# Slip-back length after loss of dislocation-free growth

**Student:** Dislocations start at the interface and glide up into the crystal. Their speed at distance $z$ from the interface is $v_m e^{-z/l}$, and the crystal moves away at pull speed $V$. If I put $z=Vt$ and integrate the speed over time, I get a run-back of $l\,v_m/V$. Why would a logarithm appear?

**Lecturer:** Because $z=Vt$ is the path of a lattice point, while a gliding dislocation moves through the lattice as well. Let me fix the conventions:

- The interface rests at $z=0$, the crystal occupies $z>0$, and the growth speed equals $V$.
- The glide speed $v(z)=v_m e^{-z/l}$ is the axial component relative to the lattice, directed away from the interface.
- The stress is constant in space and time, and the crystal is longer than the run-back.

With $s$ the distance glided through the lattice,

$$\frac{dz}{dt}=V+v(z),\qquad \frac{ds}{dt}=v(z).$$

Dividing the two and integrating over all $z$ gives

$$S=\int_0^\infty\frac{v_m e^{-z/l}}{V+v_m e^{-z/l}}\,dz=l\ln(1+r),\qquad r=\frac{v_m}{V}.$$

Your estimate $l\,r$ is larger, since it leaves the dislocation in hot crystal for too long.

**Student:** New dislocations keep starting at the interface. Couldn't a later one reach further?

**Lecturer:** One that starts a time $t_0$ later begins in lattice grown a length $Vt_0$ below the first starting point. It glides the same $S$, so it ends $Vt_0$ short of the first. The first starters set the length.

## Dimensional analysis

**Student:** You still owe me $l$.

**Lecturer:** Take thermally activated glide with activation energy $Q$, and a linear temperature $T=T_m-Gz$, where $G>0$ and $T_m$ is the melting temperature. With $k$ the Boltzmann constant,

$$v=v_m\exp\left[-\frac{Q}{k}\left(\frac{1}{T}-\frac{1}{T_m}\right)\right]=v_m e^{-y},\qquad y=\frac{z/l}{1-\varepsilon z/l},$$

$$l=\frac{kT_m^2}{QG},\qquad \varepsilon=\frac{kT_m}{Q}=\frac{lG}{T_m}.$$

To first order in $z$, $y=z/l$, which is the exponential law we started from.

The length $S$ depends on $V$, $v_m$, $G$, $T_m$ and $Q/k$. These six quantities contain length, time and temperature, so three groups remain: $SG/T_m$, $r$ and $\varepsilon$. At fixed $v_m$, therefore, $S\propto 1/G$ for every $G$ in this model.

## Fast and slow pulling

**Student:** So which is it, a power law or a logarithm?

**Lecturer:** Both, at opposite ends. For $\varepsilon\to0$,

$$S= l\,r\left(1-\frac r2+\dots\right)\ (r\ll1),\qquad S= l\left(\ln r+\frac1r+\dots\right)\ (r\gg1).$$

Fast pulling recovers your estimate. Slow pulling gives the distance at which the glide speed has fallen to $V$.

**Student:** The curves $r$ and $\ln r$ never cross. Where is your crossover?

**Lecturer:** Use the local exponent

$$p(r)=\frac{d\ln S}{d\ln r}=\frac{r}{(1+r)\ln(1+r)}.$$

With $w=\ln(1+r)$ it is $(1-e^{-w})/w$, the mean of $e^{-u}$ over $0<u<w$. It therefore falls steadily from 1 to 0. I define the crossover by $p=1/2$, which gives $r_c=3.92$.

**Student:** But suppose a steeper gradient also raises the stress, and with it $v_m$. Doesn't that spoil $S\propto1/G$?

**Lecturer:** It changes the premise of fixed $v_m$. Take $v_m=bG$ with constant $b$. Then

$$S=\frac{kT_m^2}{QG}\ln\left(1+\frac{bG}{V}\right),\qquad \frac{d\ln S}{d\ln G}=p-1.$$

For small $G$ the length tends to the constant $bkT_m^2/(QV)$, with relative correction $-r/2$, where $r=bG/V$. For large $G$ it falls as $(\ln G)/G$. A steeper gradient still shortens the run-back, but by less.

## The curved exponent

**Student:** You cut the exponent off at first order. What does that cost?

**Lecturer:** Keep the linear temperature down to $T=0$ and use $y$ as the variable. Since $z/l=y/(1+\varepsilon y)$,

$$\frac Sl=\int_0^\infty \frac{f(y)\,dy}{(1+\varepsilon y)^2},\qquad f(y)=\frac{re^{-y}}{1+re^{-y}}.$$

For small $\varepsilon$, expand the denominator:

$$\frac Sl=\ln(1+r)+2\varepsilon\,\mathrm{Li}_2(-r)+\dots,\qquad \int_0^\infty y f\,dy=-\mathrm{Li}_2(-r).$$

Here $\mathrm{Li}_2$ is the dilogarithm, negative at $-r$. Because $1-2\varepsilon y<(1+\varepsilon y)^{-2}<1$ for $y>0$, the first-order result is a lower bound and $\ln(1+r)$ an upper bound.

**Student:** And if $r$ is enormous? Then $\ln r$ can beat a small $\varepsilon$.

**Lecturer:** Put $\Lambda=\ln r$. Then $f=1/(1+e^{y-\Lambda})$, a step at $y=\Lambda$ plus a deviation that is odd about $\Lambda$. The first moment of that deviation is $\pi^2/6$, and it multiplies the slope of $(1+\varepsilon y)^{-2}$ at $\Lambda$. For $\Lambda\to\infty$ at fixed $\varepsilon\Lambda$,

$$\frac Sl=\frac{\Lambda}{1+\varepsilon\Lambda}-\frac{\pi^2\varepsilon}{3(1+\varepsilon\Lambda)^3}+\dots$$

The logarithm thus saturates at $S=l/\varepsilon=T_m/G$.

**Student:** What about the opposite case, $\varepsilon$ large at fixed $r$?

**Lecturer:** Integrate by parts:

$$\frac{SG}{T_m}=f(0)+\int_0^\infty\frac{f'(y)}{1+\varepsilon y}\,dy=\frac r{1+r}-\frac r{(1+r)^2}\frac{\ln\varepsilon}{\varepsilon}+\dots$$

The logarithm comes from $1/\varepsilon<y<1$, where $f'\approx f'(0)$ and the denominator is about $\varepsilon y$. The leading forms for small and large $\varepsilon$ meet where $\varepsilon\ln(1+r)=r/(1+r)$, that is, at $\varepsilon=p(r)$. For large $r$ this becomes $\varepsilon\ln r=1$, the onset of saturation.

## How long it takes

**Student:** All this assumes I wait forever.

**Lecturer:** Then solve for the time. With $u=e^{z/l}$, the path obeys $du/dt=(Vu+v_m)/l$ and $u(0)=1$. For the exponential law, $s=z-Vt$ becomes

$$s(t)=l\ln\left(1+r-re^{-Vt/l}\right).$$

Early on, $s=v_mt\left[1-\frac{t}{2}\,\frac{V+v_m}{l}+\dots\right]$, so the crossover time is $l/(V+v_m)$, where the correction term reaches one half. Late, the missing length is $S-s= l\,\dfrac{r}{1+r}e^{-Vt/l}$ to leading order, with decay time $l/V$.

## Numbers

**Student:** Give me a germanium pull at 0.2 mm/min and 2000 K/m.

**Lecturer:** I take those two conditions for a model crystal with assumed $T_m=1200$ K, assumed $Q=1.6$ eV and assumed $v_m=0.02$ mm/s. The results belong to this model, not to germanium.

| Quantity | Value |
|---|---|
| $r=v_m/V$ | 6 |
| $\varepsilon=kT_m/Q$ | 0.0646 |
| $l$ | 38.8 mm |
| $l\,r$, the estimate with $z=Vt$ | 233 mm |
| $S=l\ln(1+r)$ | 75.5 mm |
| $S$ with first-order correction in $\varepsilon$ | 60.0 mm |
| $S$ from the full integral | 63.0 mm |
| Local exponent $p$ | 0.440 |
| Pull speed at $r=r_c$ | 0.306 mm/min |
| Early crossover time $l/(V+v_m)$ | 27.7 min |
| Late decay time $l/V$ | 194 min |

**Student:** So which regime am I in?

**Lecturer:** On the slow-pull side, since $r>r_c$, and below the curvature crossover, since $\varepsilon<p$. At fixed $v_m$, a small fractional rise in $V$ shortens $l\ln(1+r)$ by 0.440 times that fraction, while the same fractional rise in $G$ shortens it by the full fraction.

The plot below shows the run-back length against pull speed for this model crystal, with $G$ held at 2000 K/m and $T_m$, $Q$ and $v_m$ as assumed above. To the right of the line $r=r_c$, your estimate $l\,r$ and $l\ln(1+r)$ draw together; to the left, the estimate keeps climbing as a power law while the logarithm flattens. The full integral stays somewhat below the logarithm throughout.

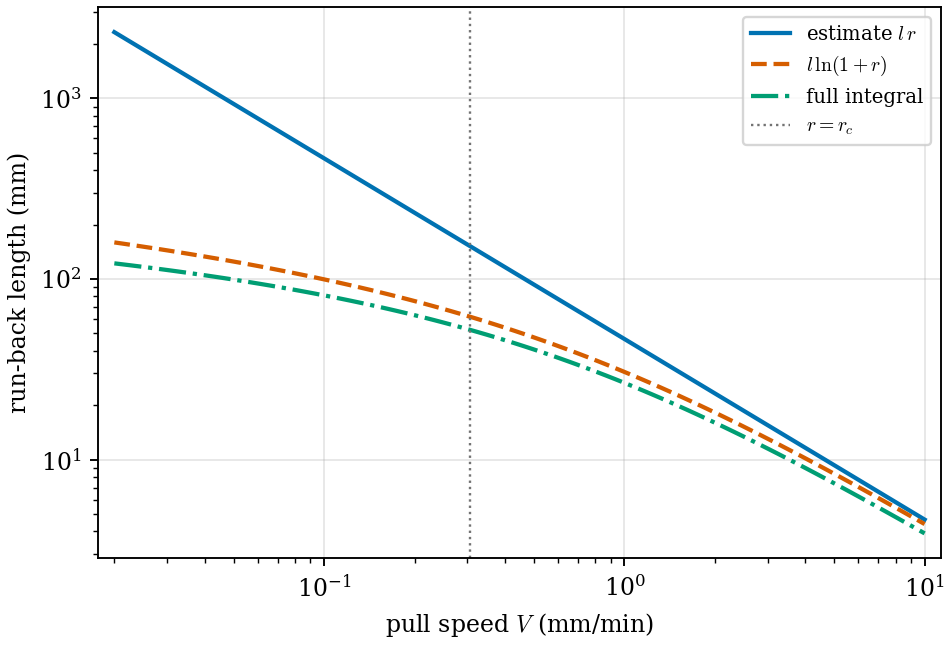

